# Spontaneous elongation of strained islands

## Result

A flat-topped rectangular island has base widths $s\ge t$ and fixed height. Its energy per volume, without terms independent of $s$ and $t$, is

$$E(s,t)=f(s)+f(t),\qquad f(w)=\frac{g-c\ln(w/w_0)}{w},\qquad c>0,\ w_0>0.$$

Here $g$ is the edge cost, $c$ is the strength of elastic relaxation and $w_0$ is a length set by the side profile. Both directions share these parameters.

- With both widths free, the minimum is a square of width $w_m=w_0\,e^{1+g/c}$.
- At fixed base area $a^2=st$, the square is the minimum for $a\le e\,w_m$. For $a>e\,w_m$ the minimum is elongated.
- With $\Lambda=\ln(a/w_m)$ and aspect ratio $r=s/t=e^{2y}$, the elongated shape obeys
$$y\coth y=\Lambda,\qquad y>0 .$$

## Question

A model silicide island on Si(001) has equal mismatch stress in both base directions. The assumed parameters are $g=$ 1.0 J/m², $c=$ 0.4 J/m² and $w_0=$ 0.2 nm. The base has $a=$ 20 nm. How does the equilibrium shape respond to each of these changes, made separately?

1. The mismatch is multiplied by $m=$ 1.05, at fixed volume and height.
2. The edge cost $g$ is multiplied by $q=$ 1.1, at fixed volume and height.
3. The volume is multiplied by $v=$ 2, at fixed height.
4. The height is multiplied by $\lambda=$ 1.1, at fixed volume and side slope.

## Prediction by reasoning

The aspect ratio depends on the parameters through $\Lambda=\ln(a/w_0)-1-g/c$. Above the threshold $\Lambda=1$, a larger $\Lambda$ means a larger aspect ratio.

**Mismatch: longer and narrower.** In linear elasticity the forces at the island edges are proportional to the mismatch, and the relaxation energy is quadratic in them. Thus $c\to m^2c$, with $g$ and $w_0$ held fixed, and
$$\Delta\Lambda=\frac gc\left(1-\frac1{m^2}\right)>0 .$$

**Edge cost: less elongated.** The optimal width $w_m$ grows while $a$ stays fixed:
$$\Delta\Lambda=-\frac gc(q-1)<0 .$$

**Volume: longer, yet narrower.** The base area grows by the factor $v$ and $w_m$ is unchanged, so $\Delta\Lambda=\tfrac12\ln v>0$. The narrow width falls towards $w_m$, as proved below, so the long side grows by more than the factor $v$.

**Height: two opposing effects.** The side area per edge length scales as $\lambda$, the relaxation energy per edge length as $\lambda^2$, and the length in the logarithm as $\lambda$. After division by volume, $g$ is unchanged, $c\to\lambda c$ and $w_0\to\lambda w_0$. Fixed volume gives $a\to a/\sqrt\lambda$. Hence
$$\Delta\Lambda=\frac gc\left(1-\frac1\lambda\right)-\frac32\ln\lambda .$$
Its derivative with respect to $\ln\lambda$ is $g/(c\lambda)-3/2$. With $g/c=$ 2.50, this is positive from the original height up to the new one, so the island elongates.

## Calculation

The reference island has $w_m=$ 6.62 nm and a threshold $e\,w_m=$ 18.0 nm, below $a$. It is therefore already elongated. Solving $y\coth y=\Lambda$ gives $t=ae^{-y}$ and $s=ae^{y}$, with the changed $a$ where applicable.

| Case | $\Lambda$ | $r$ | $t$ (nm) | $s$ (nm) |
|---|---:|---:|---:|---:|
| Reference | 1.11 | 3.11 | 11.3 | 35.3 |
| Mismatch × 1.05 | 1.34 | 8.02 | 7.06 | 56.6 |
| Edge cost × 1.1 | 0.855 | 1 | 20 | 20 |
| Volume × 2 | 1.45 | 11.4 | 8.37 | 95.6 |
| Height × 1.1 | 1.19 | 4.65 | 8.84 | 41.1 |

The mismatch change multiplies the aspect ratio by 2.58. The edge-cost change raises the threshold to 23.1 nm, above $a$, and restores the square. These values belong to the model, not to a particular silicide.

How can an island gain volume and yet become narrower? The plot shows both equilibrium widths against the volume factor $v$, starting from the reference base with $a=$ 20 nm, with the height, $g=$ 1.0 J/m², $c=$ 0.4 J/m² and $w_0=$ 0.2 nm held fixed. The long side grows strongly, while the narrow side falls towards $w_m$.

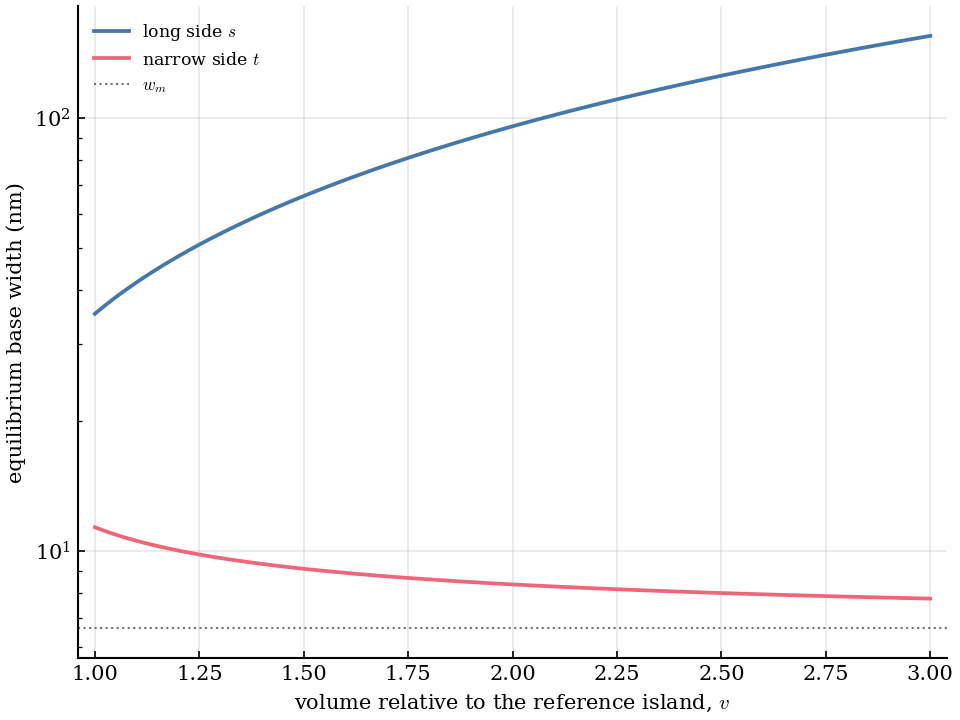

## Proof

**Optimal width.** Differentiation gives
$$f'(w)=\frac{c\ln(w/w_0)-g-c}{w^2}.$$
This is negative below $w_m$ and positive above it. Since $E$ is a sum of separate functions of $s$ and $t$, its minimum has $s=t=w_m$.

**Shape at fixed area.** Substituting $w_m$ for $w_0$ gives
$$f(w)=-\frac cw\left[1+\ln\frac w{w_m}\right].$$
Put $s=ae^y$ and $t=ae^{-y}$. Then
$$\frac{dE}{dy}=\frac{2c}{a}\left(y\cosh y-\Lambda\sinh y\right)
=\frac{2c}{a}\sinh y\left(y\coth y-\Lambda\right),$$
where the last form holds for $y>0$. Moreover,
$$\frac{d}{dy}(y\coth y)=\frac{\sinh 2y-2y}{2\sinh^2y}>0,$$
so $y\coth y$ rises from 1 to infinity.

If $\Lambda\le1$, $E$ increases for all $y>0$, and the square is the minimum. If $\Lambda>1$, $E$ first falls and then rises, with its minimum at the single root of $y\coth y=\Lambda$. The threshold $\Lambda=1$ is $a=e\,w_m$. The root increases with $\Lambda$, which proves the signs used above.

**Narrow width.** On the elongated branch,
$$\ln\frac t{w_m}=\Lambda-y=y(\coth y-1)=\frac{2y}{e^{2y}-1}=\frac{\ln r}{r-1}.$$
For $r>1$ the derivative of the last expression has the sign of $1-1/r-\ln r$, which is negative. As $r$ grows from 1 to infinity, $t$ therefore falls from $e\,w_m$ to $w_m$.